Energy derivatives in auxiliary-field quantum Monte Carlo

Conventions and premises

Atomic units are used. A Hamiltonian H(λ) in a finite basis depends smoothly on a real parameter λ, and a prime denotes d/dλ. For a uniform electric field λ along z, H(λ) = H(0) − λμ̂, where μ̂ is the z component of the dipole operator. The dipole moment is then minus the derivative of the energy at λ = 0.

A Hubbard–Stratonovich transformation writes the propagator for a step τ of imaginary time as an average of one-body propagators, G = 𝔼[B(x;λ)]. The symbol 𝔼 averages over the auxiliary fields x, whose distribution does not depend on λ. A path is a sequence of n independent fields x₁, …, xₙ. Starting from a normalised trial determinant T(λ), it generates the walkers

φ₀ = T,  φₖ = B(xₖ;λ) φₖ₋₁.  (1)

The weight and the local energy of the path are

w = ⟨T|φₙ⟩,  E_L = ⟨T|H|φₙ⟩/w.  (2)

For any quantity X defined on paths, the weighted average, and with it the energy, is

⟨X⟩_w = 𝔼[wX]/Z,  Z = 𝔼[w],  E = ⟨E_L⟩_w.  (3)

We take all quantities to be real, and w to be positive and smooth in λ at fixed fields. Paths are not resampled. We also suppose that second moments are finite and that d/dλ commutes with 𝔼; both conditions are met when the fields take finitely many values.

Problem 1. The derivative at fixed fields

Express E′ as a weighted average over the paths generated at a single value of λ. Show that the same expression differentiates the estimate obtained from a finite sample.

Solution. Since the distribution of the fields is independent of λ, the derivative acts on w and E_L with the fields held fixed. The quotient rule applied to E = 𝔼[wE_L]/𝔼[w] gives

E′ = 𝔼[wE_L′]/Z + 𝔼[w′E_L]/Z − E 𝔼[w′]/Z.

Define the score S = d ln w/dλ, so that w′ = wS. The last two terms combine, and

E′ = ⟨E_L′⟩_w + ⟨(E_L − E) S⟩_w.  (4)

Write ε = E_L − E and δS = S − ⟨S⟩_w. Because ⟨ε⟩_w = 0, the second term of (4), the weight term, equals the covariance

C = ⟨ε δS⟩_w.

A λ-dependent factor common to all weights shifts S by a constant and leaves C unchanged.

For M paths the estimate is Ê = Σᵢ wᵢE_L,i / Σᵢ wᵢ. Replacing 𝔼 by the sample mean changes no step of the derivation, so Ê′ is given by (4) with sample averages and with Ê in place of E. The particular form (2) was not used either. Equation (4) therefore holds for any positive, smooth weight and any real, smooth local energy.

Problem 2. Walker and trial response

(a) Find E_L′ and S from quantities that can be carried along a path. (b) For G = exp(−τH), find the limit of E′ as n → ∞, and compare it with the contribution of H′ alone. Suppose that the ground state Ψ₀ is nondegenerate and overlaps T.

Solution. (a) Differentiating (1) gives

φ₀′ = T′,  φₖ′ = B(xₖ) φₖ₋₁′ + B′(xₖ) φₖ₋₁.  (5)

Forward automatic differentiation consists in propagating the pair (φₖ, φₖ′) by this product rule. At the end of the path, w′ = ⟨T′|φₙ⟩ + ⟨T|φₙ′⟩. Differentiating wE_L = ⟨T|H|φₙ⟩ and subtracting w′E_L leaves

E_L′ = ⟨T|H′|φₙ⟩/w + ⟨T|(H − E_L)|φₙ′⟩/w + ⟨T′|(H − E_L)|φₙ⟩/w.  (6)

The three terms are the explicit term, the walker response and the trial response.

For the score, set wₖ = ⟨T|φₖ⟩. Since w₀ = 1, the weight is the product of the n ratios wₖ/wₖ₋₁, and

S = s₁ + s₂ + … + sₙ,  sₖ = d ln(wₖ/wₖ₋₁)/dλ.  (7)

Every differentiated step adds one term to S.

(b) The fields of different steps are independent, so 𝔼[φₙ] = GⁿT and

E = ⟨T|H Gⁿ|T⟩/⟨T|Gⁿ|T⟩.  (8)

Expand T in eigenstates of H. Each excited state m contributes to E − E₀ with a factor exp[−nτ(Eₘ − E₀)], and differentiation multiplies this by at most a term linear in nτ. These contributions vanish as n → ∞, and the Hellmann–Feynman theorem gives

E′ → E₀′ = ⟨Ψ₀|H′|Ψ₀⟩.

The weighted average of the explicit term is ⟨T|H′Gⁿ|T⟩/⟨T|Gⁿ|T⟩. It tends to the mixed estimate ⟨T|H′|Ψ₀⟩/⟨T|Ψ₀⟩. The two responses and the weight term together supply the difference between the mixed estimate and the ground-state expectation value.

Problem 3. Correlated sampling

Estimate E′ by the central difference [Ê(η) − Ê(−η)]/(2η). Find its variance for large M when the two energies use the same fields, and when they use independent fields. Take η → 0 in both cases.

Solution. The error of the ratio estimate is

Ê − E = Σᵢ wᵢ(E_L,i − E) / Σᵢ wᵢ.

By the law of large numbers the denominator may be replaced by MZ to leading order in M. The error is then the sample mean of

f(λ) = w(E_L − E)/Z,

which has 𝔼[f] = 0. Define Q(λ₁,λ₂) = 𝔼[f(λ₁)f(λ₂)], with both factors evaluated on the same path. With shared fields, the central difference has variance V(η)/M, where

V(η) = [Q(η,η) − 2Q(η,−η) + Q(−η,−η)]/(4η²).  (9)

With independent fields the cross term is absent:

V_ind(η) = [Q(η,η) + Q(−η,−η)]/(4η²).  (10)

If Q(0,0) > 0, expression (10) diverges as Q(0,0)/(2η²) for η → 0. Expression (9) is the mean square of the central difference of f, and it tends to the finite value V = 𝔼[f′²]. Since Z′/Z = ⟨S⟩_w, the logarithmic derivative of w/Z is δS. Hence

f′ = (w/Z) Y,  Y = E_L′ − E′ + ε δS,  V = 𝔼[(w/Z)² Y²].  (11)

For a given sample, Taylor's theorem shows that the correlated difference equals Ê′ + η²Ê‴/6 + …. Correlated sampling and automatic differentiation thus give the same estimator as η → 0, with the same variance V/M.

Problem 4. Growth with the length of the path

All covariances and distributions in this problem are those of the weighted average.

(a) Suppose that Cov(sⱼ,sₖ) = vρ^|j−k| and Cov(ε,sₖ) = cρ^(n−k), with constants v > 0, c and 0 < ρ < 1. Find the weight term and the variance of S.

(b) Suppose instead that, as n → ∞, the pair δS/√n and ε converges in distribution to two independent variables. Let the first be Gaussian with mean zero and variance Γ, and let the second have mean absolute value a. Let ⟨|E_L′ − E′|⟩_w stay bounded. Find a lower bound on V.

(c) Give two cases in which the bound forces no growth.

Solution. (a) Summing the geometric series over the steps in (7) gives

C = c(1 − ρⁿ)/(1 − ρ).

The double sum for the variance has n diagonal terms and 2(n − m) terms with |j − k| = m, so

Var S = v[n + 2Σₘ (n − m)ρᵐ] = v[n(1 + ρ)/(1 − ρ) − 2ρ(1 − ρⁿ)/(1 − ρ)²],

where m runs from 1 to n − 1. The weight term saturates at c/(1 − ρ), because the final local energy loses its correlation with early steps. Those steps continue to add to Var S, which grows at the rate Γ = v(1 + ρ)/(1 − ρ) per step.

(b) The Cauchy–Schwarz inequality 𝔼[X²] ≥ (𝔼|X|)², applied to X = (w/Z)Y, gives V ≥ (⟨|Y|⟩_w)². The triangle inequality then gives

√V ≥ ⟨|ε δS|⟩_w − ⟨|E_L′ − E′|⟩_w.

Divide by √n. The last term vanishes in the limit. A centred Gaussian of variance Γ has mean absolute value √(2Γ/π), so independence and Fatou's lemma bound the lower limit of the first term by a√(2Γ/π). Squaring,

lim inf V/n ≥ (2/π) a²Γ  as n → ∞.  (12)

The weight term by itself is estimated by a weighted sample covariance. Linearising it as in Problem 3 gives the fluctuation (w/Z)(ε δS − C). Here |C| = |⟨E_L′ − E′⟩_w| is bounded, so the same argument applies and its variance obeys (12) as well. Under the premises of (b), with a > 0 and Γ > 0, the variances of the weight term and of the whole derivative grow at least linearly with the number of differentiated steps.

(c) If T is an eigenstate of H(λ) for every λ, then E_L = E and E_L′ = E′ on every path. In that case Y = 0, and V = 0 for every n. If instead the increments telescope, sₖ = gₖ − gₖ₋₁ with bounded gₖ, then S is bounded and Γ = 0.

Problem 5. A model of the water molecule

Model a molecule of the process gas H₂O as two identical, mutually independent O–H bonds. The z axis bisects the bond angle, with the oxygen at z = 0 and each hydrogen at z = b. Each bond has one oxygen orbital, one hydrogen orbital, a core charge +1 at each end, and one electron of each spin. The orbitals are orthonormal, and z is diagonal in them. The oxygen orbital lies lower by Δ, the hopping matrix element is −t, and two electrons in the same orbital repel with energy U. Construct H, T and B for one bond, and show that w > 0 for t > 0 and U > 0.

Solution. For each spin let σ_z be +1 on oxygen and −1 on hydrogen, and let σ_x exchange the two orbitals. In a tensor product the first factor refers to spin up. The net charge at the hydrogen end is 1 minus the number of electrons there, so

μ̂ = (b/2)(σ_z⊗1 + 1⊗σ_z).

The field therefore replaces Δ by Δ + λb:

h = −tσ_x − ½(Δ + λb)σ_z,

H = h⊗1 + 1⊗h + (U/2)(1 + σ_z⊗σ_z).  (13)

The eigenvalues of h are ±r, with r = √[t² + (Δ + λb)²/4]. As trial state take both electrons in its lower orbital:

T = χ⊗χ,  χ = (√[(1 + p)/2], √[(1 − p)/2]),  p = (Δ + λb)/(2r).

This trial state depends on the field, so T′ ≠ 0. Because h² = r², the one-electron propagator for half a step is

A = exp(−τh/2) = cosh(τr/2) − (h/r) sinh(τr/2).

Let G be the symmetric splitting: A⊗A, then the interaction factor, then A⊗A again. The interaction factor is exp(−τU) when the electrons share an orbital and 1 when they do not. One field x = ±1, with equal probabilities, reproduces it:

B(x) = exp(−τU) u(x)⊗u(−x),  u(x) = A exp(γxσ_z) A,  cosh 2γ = exp(τU).  (14)

To verify this, note that the exponents of the two spins cancel when the electrons share an orbital, leaving exp(−τU). When they occupy different orbitals, the average over x is exp(−τU) cosh 2γ = 1.

For t > 0 all entries of A and χ are positive, and exp(γxσ_z) is diagonal with positive entries. Every walker then has positive components, and w > 0. The fields take finitely many values, so the premises of Problems 1, 2(a) and 3 are met.

Problem 6. The finite-field dipole

Take the assumed model parameters t = 0.25, Δ = 0.4 and U = 0.4 hartree and b = 1.1 bohr; all results below belong to this model. Use the time step τ = 0.5 hartree⁻¹ and the field step η = 0.001 atomic units. Each bond is sampled with its own M paths, and the two energies are added.

(a) Resolve the molecular dipole into the terms of (4) and (6) for n = 4. (b) Find the dipole and the variances (9) and (10) for paths of up to 64 steps. (c) Find the statistical error of the dipole for M = 100000.

Solution. (a) With E the energy of one bond, the molecular dipole is μ = −2E′. For n = 4 there are 16 equally probable paths. Propagating (1) and (5) along each of them and forming the weighted averages gives these contributions to μ, in debye (D):

explicit term: 2.9753
walker response: -0.7074
trial response: -0.1926
weight term: -0.0627
sum: 2.0126

The central difference of (8) between the fields ±η gives 2.0126 D, in agreement with the sum. The same 16 paths give V = 0.00103 (e·bohr)² from (11).

(b) Longer paths can be averaged without listing them. The averages of (1) and (5) are GⁿT and its derivative, which determine E′ through (8). For the variances, observe that f is linear in the walker:

f = ⟨ℓ|φₙ⟩,  ℓ = (H − E)T/Z.

A product of two such factors is linear in the tensor product of two walkers driven by the same fields. Independence of the steps then gives

Q(λ₁,λ₂) = ⟨ℓ(λ₁)⊗ℓ(λ₂)| Kⁿ |T(λ₁)⊗T(λ₂)⟩,

K = ½ Σₓ B(x;λ₁)⊗B(x;λ₂).  (15)

Thus powers of 4 × 4 and 16 × 16 matrices give the following values. Dipoles refer to the molecule and are in debye; variances refer to one bond and are in (e·bohr)².

n | μ = −2E′ | explicit term alone | V(η) | V_ind(η)
4 | 2.0126 | 2.9753 | 0.00103 | 582
8 | 2.0130 | 2.8231 | 0.00242 | 1190
16 | 2.0210 | 2.7709 | 0.0118 | 2250
32 | 2.0221 | 2.7670 | 0.118 | 6290
64 | 2.0221 | 2.7670 | 3.35 | 4.79 × 10⁴

Diagonalising (13) at ±η and taking the central difference of the lowest eigenvalue gives the ground-state dipole of the model, 2.0189 D. The full derivative at n = 64 differs from it by 0.16 %. This remainder comes from the splitting of the propagator: with exp(−τH) in place of G, the central difference of (8) at n = 64 reproduces the ground-state value. The explicit term alone is too large by 37 %.

In every row, sharing the fields lowers the variance by a factor of more than a thousand. From n = 16 to n = 64, however, V(η) rises by a factor of 283, more than the factor 4 of proportionality to n. By (11), V is the product of 𝔼[w²]/Z² and the mean of Y² over paths weighted by w². The first factor follows from (15) at zero field with T/Z in place of ℓ. It rises from 1.98 to 41.6 over the same range, so the spreading of the weights contributes to the growth.

Shared fields give a far smaller variance than independent fields, but their advantage shrinks as the paths lengthen: V_ind(η)/V(η) falls from 5.6 × 10⁵ at n = 4 to 1.4 × 10⁴ at n = 64. The figure shows both variances against n on logarithmic axes, for τ = 0.5 hartree⁻¹ and η = 0.001 atomic units. The shared-field values rise more steeply than the line proportional to n, which is drawn through the value at n = 16.

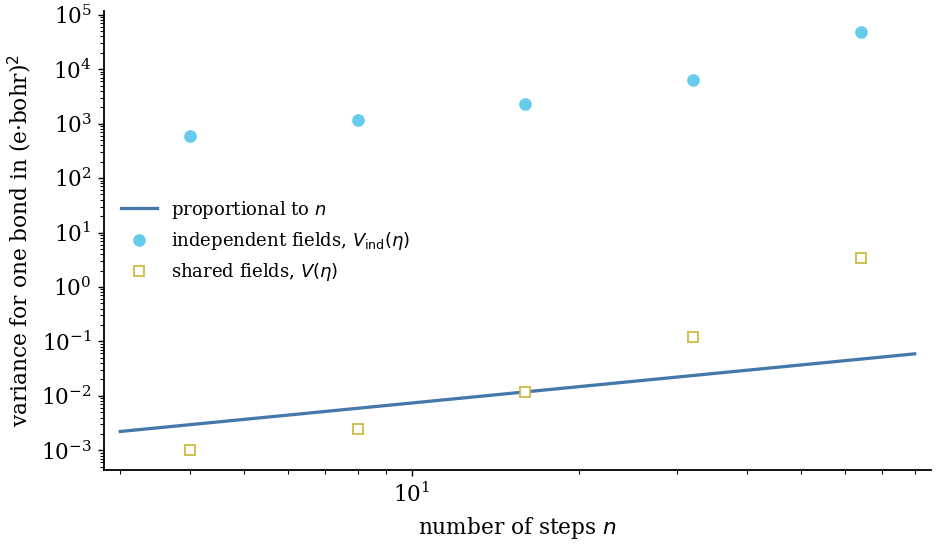

(c) The variances of the two bonds add, so the variance of the molecular dipole is twice V(η)/M, and its square root is the standard error. At n = 16 the model's finite-field dipole is 2.0210 D, with a standard error of 0.0012 D for shared fields and 0.54 D for independent fields. At n = 64 it is 2.0221 D, and the standard error for shared fields has grown to 0.021 D.